## Appendix: Field of a planar coil in a metal chamber

### Model and result

A plasma fills $z>0$ inside a perfectly conducting cylinder of radius $R$. A planar coil lies at $z=-d$, and the same cylinder surrounds it and the window. There is no metal lid or floor: the fields vanish as $z\to\pm\infty$. Fields are the real parts of complex amplitudes times $e^{i\omega t}$. The coil carries an azimuthal surface current $K(r)$, independent of angle, so the electric field has the single component $E(r,z)=E_\theta$.

The electrons are cold, with uniform density $n$ and collision frequency $\nu$ for momentum transfer; ion current is omitted. Their equation of motion gives the conductivity

$$\sigma=\frac{ne^2}{m(\nu+i\omega)} .$$

Displacement current is dropped everywhere. The permittivity of the window enters through that current, so it drops out too, and the nonmagnetic, insulating window acts as a gap of width $d$. Faraday's and Ampère's laws then combine to

$$\frac{\partial}{\partial r}\!\left[\frac1r\frac{\partial (rE)}{\partial r}\right]+\frac{\partial^2E}{\partial z^2}-\kappa^2\Theta(z)E=i\omega\mu_0K(r)\,\delta(z+d),\qquad E(R,z)=0,$$

$$\kappa^2=i\omega\mu_0\sigma=\frac{\omega_p^2}{c^2(1-i\nu/\omega)},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}.$$

Here $\Theta$ is the unit step. Let $x_j$ be the positive zeros of $J_1$ in ascending order, and let $k_j=x_j/R$. The result for $z>0$ is

$$E=\sum_{j\ge1}a_jT_j\,J_1(k_jr)\,e^{-g_jz},\qquad g_j^2=k_j^2+\kappa^2,\quad \operatorname{Re}g_j>0,$$

$$T_j=\frac{2k_j\,e^{-k_jd}}{k_j+g_j},\qquad a_j=-\frac{i\omega\mu_0K_j}{2k_j},\qquad K_j=\frac{2}{R^2J_0(x_j)^2}\int_0^R rK(r)J_1(k_jr)\,dr .$$

The coefficient $a_j$ is the mode amplitude in the coil plane without plasma. Thus $T_j$ compares the field at the plasma surface with the plasma-free field at the coil.

### Derivation A: radial modes and matching

The functions $J_1(k_jr)$ are regular on the axis, vanish at the wall and satisfy

$$\frac{d}{dr}\left[\frac1r\frac{d}{dr}\bigl(rJ_1(k_jr)\bigr)\right]=-k_j^2J_1(k_jr).$$

They are complete on $0<r<R$ with weight $r$, and

$$\int_0^R rJ_1(k_ir)J_1(k_jr)\,dr=\frac{R^2}{2}J_0(x_j)^2\,\delta_{ij}.$$

Inserting $E=\sum_je_j(z)J_1(k_jr)$ and projecting on one mode gives

$$e_j''-\left[k_j^2+\kappa^2\Theta(z)\right]e_j=i\omega\mu_0K_j\,\delta(z+d).$$

Without plasma the decaying solution is $a_je^{-k_j|z+d|}$. Its slope jumps by $-2k_ja_j$ at the coil. This jump must equal $i\omega\mu_0K_j$, which gives the stated $a_j$.

With plasma, a solution of the homogeneous equation is added below $z=0$:

$$e_j=a_je^{-k_j|z+d|}+b_je^{k_jz}\quad(z<0),\qquad e_j=t_je^{-g_jz}\quad(z>0).$$

The tangential electric field is continuous at $z=0$. The radial magnetic field is proportional to $\partial_zE$ and is also continuous, because the plasma carries no surface current. Hence

$$a_je^{-k_jd}+b_j=t_j,\qquad k_j\left(-a_je^{-k_jd}+b_j\right)=-g_jt_j .$$

Multiplying the first equation by $k_j$ and subtracting the second eliminates $b_j$:

$$2k_ja_je^{-k_jd}=(k_j+g_j)\,t_j .$$

Therefore $t_j=a_jT_j$, which is the result.

### Derivation B: plasma current as a source in the empty cylinder

**Field of one ring.** Let $G(r,r';z-z')$ be the response of the empty cylinder to the source $\delta(r-r')\delta(z-z')$. Write

$$G=\frac1{2\pi}\int_{-\infty}^{\infty}\hat G(r,r';q)\,e^{iq(z-z')}\,dq .$$

The transform obeys

$$\frac{d}{dr}\left[\frac1r\frac{d(r\hat G)}{dr}\right]-q^2\hat G=\delta(r-r').$$

Let $r_<$ and $r_>$ be the smaller and larger of $r$ and $r'$. Regularity on the axis, the wall condition and the Wronskian $I_1(x)K_1'(x)-I_1'(x)K_1(x)=-1/x$ give

$$\hat G=-r'\,\frac{I_1(qr_<)\left[K_1(qr_>)I_1(qR)-I_1(qr_>)K_1(qR)\right]}{I_1(qR)} .$$

In this combination the logarithms of $q$ in $K_1$ cancel, and $q=0$ is a removable singularity. The poles are at $q=\pm ik_j$, because $I_1(ix)=iJ_1(x)$ and the zeros of $J_1$ are real.

At $q=ik_j$ the Wronskian reduces to $K_1(qR)=1/[qR\,I_1'(qR)]$. With $I_1'(ix_j)=J_1'(x_j)=J_0(x_j)$, the residue of $\hat G$ is

$$-\frac{r'J_1(k_jr)J_1(k_jr')}{ik_jR^2J_0(x_j)^2}.$$

For $z>z'$ the contour is closed in the upper half-plane along arcs between the poles, where $\hat G=O(1/|q|)$ and Jordan's lemma applies. Evenness in $z-z'$ covers the other case:

$$G=-\sum_{j\ge1}\frac{r'J_1(k_jr)J_1(k_jr')}{k_jR^2J_0(x_j)^2}\,e^{-k_j|z-z'|}.$$

**Integral equation.** The coil current and the plasma current $\sigma E$ both radiate into the empty cylinder, so superposition gives

$$E(r,z)=i\omega\mu_0\int_0^RG(r,r';z+d)K(r')\,dr'+\kappa^2\int_0^\infty\!dz'\int_0^R\!dr'\,G(r,r';z-z')E(r',z').$$

Define

$$e_j(z)=\frac{2}{R^2J_0(x_j)^2}\int_0^R rJ_1(k_jr)E(r,z)\,dr .$$

Inserting the series for $G$ turns the right-hand side into a series in $J_1(k_jr)$. By orthogonality its coefficients are, for $z>0$,

$$e_j(z)=a_je^{-k_j(z+d)}-\frac{\kappa^2}{2k_j}\int_0^\infty e^{-k_j|z-z'|}e_j(z')\,dz' .$$

**Solution.** Try $e_j=t_je^{-\gamma z}$ with $\operatorname{Re}\gamma>0$. Splitting the integral at $z'=z$ gives

$$\int_0^\infty e^{-k_j|z-z'|}e^{-\gamma z'}dz'=\frac{2k_j\,e^{-\gamma z}}{k_j^2-\gamma^2}-\frac{e^{-k_jz}}{k_j-\gamma}.$$

The terms in $e^{-\gamma z}$ balance if $1=-\kappa^2/(k_j^2-\gamma^2)$, that is, if $\gamma^2=k_j^2+\kappa^2=g_j^2$. The terms in $e^{-k_jz}$ must cancel:

$$a_je^{-k_jd}+\frac{\kappa^2t_j}{2k_j(k_j-g_j)}=0 .$$

Since $\kappa^2=-(k_j-g_j)(k_j+g_j)$, this gives $t_j=2k_ja_je^{-k_jd}/(k_j+g_j)=a_jT_j$ once more.

**Uniqueness.** The difference $u$ of two square-integrable solutions obeys $u=-\kappa^2Cu$, where $C$ has the kernel $e^{-k_j|z-z'|}/(2k_j)$. The Fourier transform of this kernel, $1/(q^2+k_j^2)$, is positive, so $(u,Cu)\ge0$. Taking the real part of $(u,u)=-\kappa^2(u,Cu)$ with $\operatorname{Re}\kappa^2>0$ gives $u=0$.

### Limit on penetration

Because $\operatorname{Re}\kappa^2\ge0$, it follows that $(\operatorname{Re}g_j)^2=\operatorname{Re}g_j^2+(\operatorname{Im}g_j)^2\ge k_j^2$. Orthogonality then gives

$$\int_0^R|E(r,z)|^2r\,dr\le e^{-2x_1z/R}\int_0^R|E(r,0)|^2r\,dr .$$

The root-mean-square field over the cross-section therefore falls by at least a factor $e$ over each length $R/x_1$, with $x_1=$ 3.83. This holds even at $n=0$, where $g_j=k_j$ and $T_j=e^{-k_jd}$.

The bound does not apply to the local decay at each radius. At $n=0$ the field is even about the coil plane, so $\partial_zE=0$ there at every radius off the conductor.

### Numbers for an etch chamber

Consider a silicon etch chamber for CF₄ with $R=$ 22 cm, an alumina window of 3 cm that fills the gap, and a wafer of diameter 300 mm. The wafer is left out of the field model. The assumed parameters are:

- frequency $\omega/2\pi=$ 1.356 × 10⁷ s⁻¹;
- electron density 10¹¹ cm⁻³;
- collision frequency $\nu=$ 5 × 10⁷ s⁻¹;
- one circular turn of radius $b=$ 10 cm with current amplitude $I_c=$ 20 A.

For this turn $K(r)=I_c\,\delta(r-b)$, hence $K_j=2I_cbJ_1(k_jb)/[R^2J_0(x_j)^2]$.

| $j$ | $x_j$ | $1/k_j$ (cm), $n=0$ | $1/\operatorname{Re}g_j$ (cm) | $e^{-k_jd}$ | $\lvert T_j\rvert$ | $\lvert a_jT_j\rvert$ (V/m) |
|---|---|---|---|---|---|---|
| 1 | 3.83 | 5.74 | 1.79 | 0.593 | 0.277 | 251 |
| 2 | 7.02 | 3.14 | 1.62 | 0.384 | 0.259 | 106 |
| 3 | 10.2 | 2.16 | 1.43 | 0.250 | 0.198 | 79.6 |

Since $\operatorname{Re}g_j$ increases with $j$, the first mode dominates at large depth. Its amplitude peaks at $r=$ 10.6 cm, inside the projected edge of the wafer.

As the density falls, the decay length of each mode levels off towards $1/k_j$ and never exceeds $R/x_1=$ 5.74 cm, whereas $1/\operatorname{Re}\kappa$, the decay length without the radial term $k_j^2$, keeps growing. At high density the curves draw together, because the plasma term $\kappa^2$ then dominates $g_j^2$. The lengths $1/\operatorname{Re}g_j$ of the first three modes are plotted against $n$ for fixed $R=$ 22 cm, $\omega/2\pi=$ 1.356 × 10⁷ s⁻¹ and $\nu=$ 5 × 10⁷ s⁻¹.

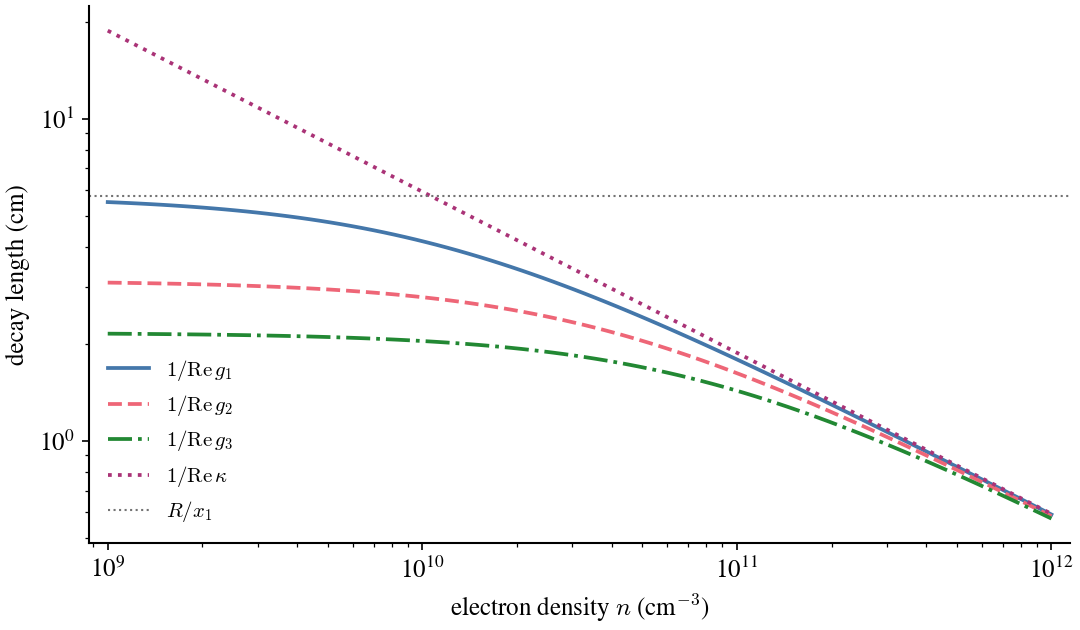

### What each route assumes

Both routes use the model stated at the start: linear, local electron response, uniform density with a sharp boundary, axial symmetry, a perfectly conducting side wall, unbounded length and no displacement current.

**Derivation A** also takes the completeness of the radial modes as known. It imposes continuity of $E$ and $\partial_zE$ at the plasma surface, and selects the solution by decay at both ends.

**Derivation B** needs neither completeness nor a matching condition. The modes arise from the poles of the ring field, and the finite volume current in the integral equation ensures continuity. It assumes superposition in the empty cylinder, closure of the Fourier contour and a square-integrable field in the plasma; its uniqueness proof uses $\operatorname{Re}\kappa^2>0$.